## Congruent free evaporation of a phosphide wafer: response to changed conditions

### The congruent limit

A compound MX evaporates into vacuum as atoms M and molecules X₂:

$$\mathrm{MX(s)}\rightleftharpoons \mathrm{M(g)}+\tfrac12\,\mathrm{X_2(g)},\qquad K=p\,q^{1/2}.$$

Here $p$ and $q$ are the pressures of M and X₂ that would be in equilibrium with the surface. The solid has unit activity, the vapour is ideal, X₂ is the sole pnictogen species, and evaporated particles do not return. With unit evaporation coefficients, the Hertz–Knudsen law gives the fluxes

$$J_{\rm M}=\frac{p}{\sqrt{2\pi m_{\rm M}k_{\rm B}T}},\qquad J_{\rm X_2}=\frac{q}{\sqrt{2\pi m_{\rm X_2}k_{\rm B}T}} .$$

Each molecule X₂ removes two X atoms, so equal atomic losses require $J_{\rm M}=2J_{\rm X_2}$. Inserting $q=K^2/p^2$ gives

$$p_{\rm c}=2^{1/3}K^{2/3}\left(\frac{m_{\rm M}}{m_{\rm X_2}}\right)^{1/6}.$$

The surface moves towards this pressure by itself. If $p<p_{\rm c}$, then $q$ is larger than at balance, X leaves faster than M, and the surface is enriched in M. This raises $p$. If $p>p_{\rm c}$, the opposite happens.

The M-rich liquidus sets a ceiling. Let $p_{\rm L}$ and $q_{\rm L}$ be the pressures over MX in equilibrium with its M-rich liquid. The surface is treated as flat, and the liquid is assumed to form without a nucleation barrier. If $p_{\rm c}>p_{\rm L}$, the rising metal pressure reaches $p_{\rm L}$ before the losses balance, and metal droplets form. Since $K=p_{\rm L}q_{\rm L}^{1/2}$, the test ratio is

$$r\equiv\frac{p_{\rm c}}{p_{\rm L}}=\left(\frac{2q_{\rm L}}{p_{\rm L}}\sqrt{\frac{m_{\rm M}}{m_{\rm X_2}}}\right)^{1/3}.$$

Its cube is the ratio of X-atom loss to M-atom loss at the liquidus. Droplets form for $r>1$.

### The question

A model of an InP wafer stands in vacuum at 630 K. Its masses are $m_{\rm M}=$ 114.82 amu and $m_{\rm X_2}=$ 61.948 amu. At this temperature, $T_0$, the liquidus pressures are assumed to be $p_{\rm L}=$ 5 × 10⁻¹⁰ Pa and $q_{\rm L}=$ 1.5 × 10⁻¹⁰ Pa. Along the liquidus they follow

$$p_{\rm L}\propto e^{-H_{\rm M}/RT},\qquad q_{\rm L}\propto e^{-H_{\rm X}/RT},$$

with assumed constant enthalpies $H_{\rm M}=$ 240 kJ/mol and $H_{\rm X}=$ 300 kJ/mol, each per mole of its vapour species. All numerical results below belong to this model.

In the reference state $p_{\rm c}=$ 4.67 × 10⁻¹⁰ Pa and $r=$ 0.935. The wafer therefore evaporates congruently, without droplets. One condition is now changed at a time:

1. The temperature is raised by 20 K.
2. The evaporation coefficient of P₂ is lowered from 1 to $\alpha=$ 0.5, while that of the metal stays 1.
3. A P₂ beam strikes the wafer. Its flux equals that of P₂ gas at pressure $b=$ 5 × 10⁻¹⁰ Pa and temperature $T_0$, and every incident molecule is incorporated or re-evaporated after equilibration.
4. Droplets of a liquid contact-metal alloy lie on the wafer. The added metal is non-volatile and forms no compound with phosphorus. The alloy is an ideal solution with an initial indium fraction $x=$ 0.8, and dissolved phosphorus is left out of the count.

Does each change bring the wafer closer to metal accumulation or further from it, and by how much? How does it shift the temperature at which accumulation begins?

### Prediction by reasoning

**Higher temperature.** Both $p_{\rm c}$ and $p_{\rm L}$ rise, so their relative growth decides. The enthalpy governing $K$ is $H_{\rm M}+H_{\rm X}/2$. Two thirds of it govern $p_{\rm c}$:

$$\frac23\left(H_{\rm M}+\frac{H_{\rm X}}2\right)=H_{\rm M}+\frac{H_{\rm X}-H_{\rm M}}3 .$$

Because $H_{\rm X}>H_{\rm M}$, the congruent pressure grows faster than the liquidus pressure. Heating brings droplets closer. The two large enthalpies partly cancel, and one third of their difference drives the change in $r$.

**Hindered P₂ evaporation.** At the old surface composition, less phosphorus leaves and the metal loss prevails. The surface becomes richer in phosphorus, $p$ falls and $q$ rises. Since $q\propto p^{-2}$, the ratio $q/p$ varies as $p^{-3}$. It must rise by the factor $1/\alpha$, so $p$ falls by the factor $\alpha^{1/3}$. The change moves the wafer away from droplets, but the surface response softens it to a cube root.

**P₂ beam.** The incident phosphorus replaces part of the loss, so the surface again becomes richer in phosphorus and $p$ falls. The size can be bracketed. Let $q_{\rm c}$ be the P₂ pressure at congruent evaporation without a beam. The new $q$ must exceed $b$, because there is still a net phosphorus loss to match the metal loss. It must stay below $b+q_{\rm c}$, because the metal loss has fallen. From $p=K/\sqrt q$ it follows that

$$\frac1{\sqrt{1+b/q_{\rm c}}}<\frac p{p_{\rm c}}<\frac1{\sqrt{b/q_{\rm c}}} .$$

Here the bracket runs from 0.506 to 0.586. The beam also slows the loss of the wafer, since the metal flux is proportional to $p$.

**Alloy droplets.** The alloy changes neither $K$ nor the masses, so $p_{\rm c}$ stays the same. What falls is the ceiling: the metal pressure over the alloy is $x\,p_{\rm L}$. The test ratio rises by the full factor $1/x$, without a cube root. If $x<r$, the droplets collect indium even though pure indium droplets would not form.

### Calculation

**Temperature.** The exponential laws give

$$r(T)=r(T_0)\exp\left[\frac{H_{\rm X}-H_{\rm M}}{3R}\left(\frac1{T_0}-\frac1T\right)\right].$$

At 650 K the exponential factor is 1.12, and $r=$ 1.05. The wafer has crossed the limit. The crossing temperature $T^*$ follows from $r(T^*)=1$:

$$\frac1{T^*}=\frac1{T_0}+\frac{3R}{H_{\rm X}-H_{\rm M}}\ln r(T_0),$$

which gives $T^*=$ 641 K.

Above $T^*$ the surface pressure stays at $p_{\rm L}$, and the unbalanced loss leaves metal behind at the rate

$$2J_{\rm X_2}-J_{\rm M}=J_{\rm M}\,(r^3-1),$$

with both fluxes taken at the liquidus. At 650 K this is 3.20 × 10⁸ atoms per cm² and second, or 16.2 percent of the metal flux that evaporates.

**Evaporation coefficient.** The balance is now $J_{\rm M}=2\alpha J_{\rm X_2}$, so $p_{\rm c}$ and $r$ are multiplied by $\alpha^{1/3}=$ 0.794. The ratio becomes 0.742. Replacing $r(T_0)$ by $\alpha^{1/3}r(T_0)$ in the formula for $T^*$, with $\alpha$ held constant, moves the limit to 683 K.

**Beam.** At $T_0$ the balance reads

$$\frac p{\sqrt{m_{\rm M}}}=\frac{2(q-b)}{\sqrt{m_{\rm X_2}}} .$$

Let $y=p/p_{\rm c}$, with $p_{\rm c}$ the value without a beam. The equilibrium condition gives $q/q_{\rm c}=y^{-2}$, and the balance gives $q/q_{\rm c}=y+b/q_{\rm c}$. Hence

$$y^2\left(y+\frac b{q_{\rm c}}\right)=1 .$$

With $q_{\rm c}=$ 1.72 × 10⁻¹⁰ Pa, the positive root is $y=$ 0.538, inside the predicted bracket. The test ratio falls to $yr=$ 0.503, and the wafer loses metal at 53.8 percent of the reference rate.

When the wafer is heated under a constant beam flux, the equivalent pressure at wafer temperature is $b\sqrt{T/T_0}$. Droplets begin when the liquidus pressures satisfy

$$q_{\rm L}(T)-\frac{p_{\rm L}(T)}2\sqrt{\frac{m_{\rm X_2}}{m_{\rm M}}}=b\sqrt{\frac T{T_0}} .$$

The solution is 659 K.

**Alloy.** The ratio of $p_{\rm c}$ to the initial alloy pressure is $r/x=$ 1.17, so the droplets grow at 630 K. For this initial composition, growth begins at the temperature where $r(T)=x$, which is 605 K.

At $T_0$ the growth has an end. Uptake of indium raises $x$ until $x=r$, where the alloy pressure equals $p_{\rm c}$ and the losses balance. The number of indium atoms per added-metal atom then rises from $x/(1-x)=$ 4 to $r/(1-r)=$ 14.3. Above the limit for pure indium droplets, $r>1$ and no composition of the alloy can satisfy $x=r$.

### Comparison

The second column gives the balancing metal pressure divided by the metal pressure over the relevant liquid. A value above 1 means metal accumulation.

| Condition | Ratio | Onset temperature (K) |
|---|---:|---:|
| Reference | 0.935 | 641 |
| Higher temperature | 1.05 | 641 |
| Lower P₂ evaporation coefficient | 0.742 | 683 |
| P₂ beam | 0.503 | 659 |
| Alloy droplets, initial composition | 1.17 | 605 |

Heating moves the wafer across a fixed limit. The other three changes move the limit itself: hindered P₂ evaporation and the beam raise it, and the alloy lowers it. The ratio at $T_0$ does not fix the order of the onset temperatures. The beam gives the lowest ratio, yet hindered evaporation gives the highest onset. A constant beam supplies a fixed flux, which on heating becomes smaller relative to the phosphorus flux evaporating at the liquidus, whereas a constant $\alpha$ reduces that evaporating flux by the same factor at every temperature.

The balancing metal pressure divided by the metal pressure over the relevant liquid is plotted against the wafer temperature, with $\alpha=$ 0.5, a constant beam flux set by $b=$ 5 × 10⁻¹⁰ Pa at $T_0$, and the alloy held at its initial composition $x=$ 0.8. Metal accumulates where a curve lies above 1. The beam curve is the lowest at $T_0$, but it rises most steeply and crosses the curve for hindered evaporation before either reaches 1.

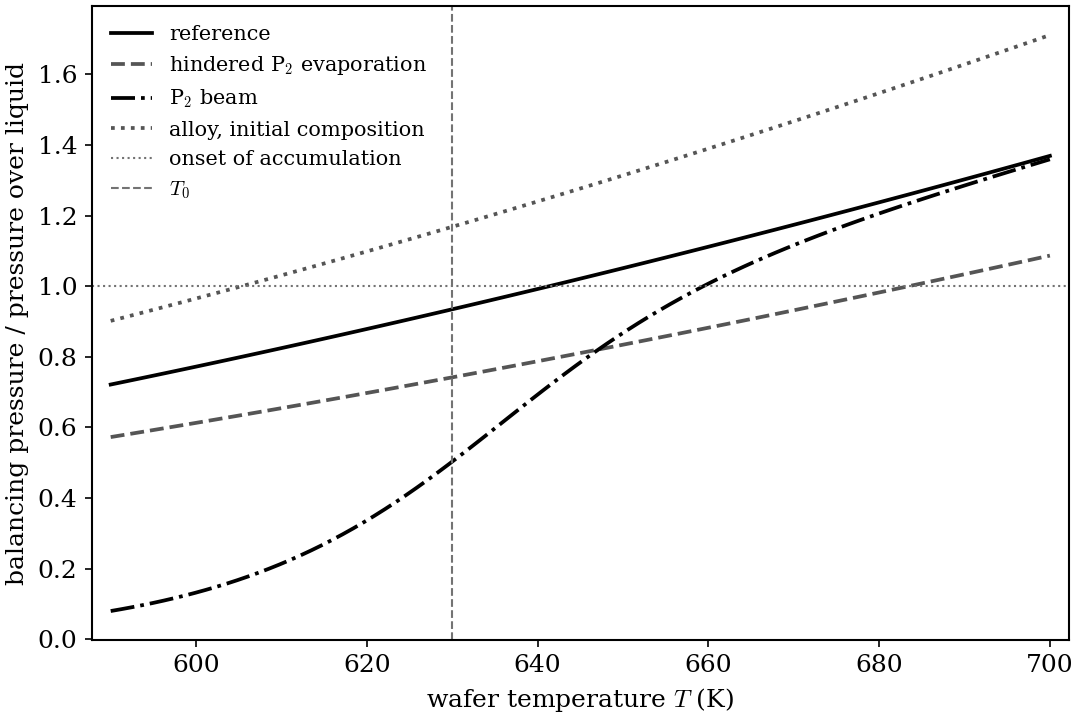

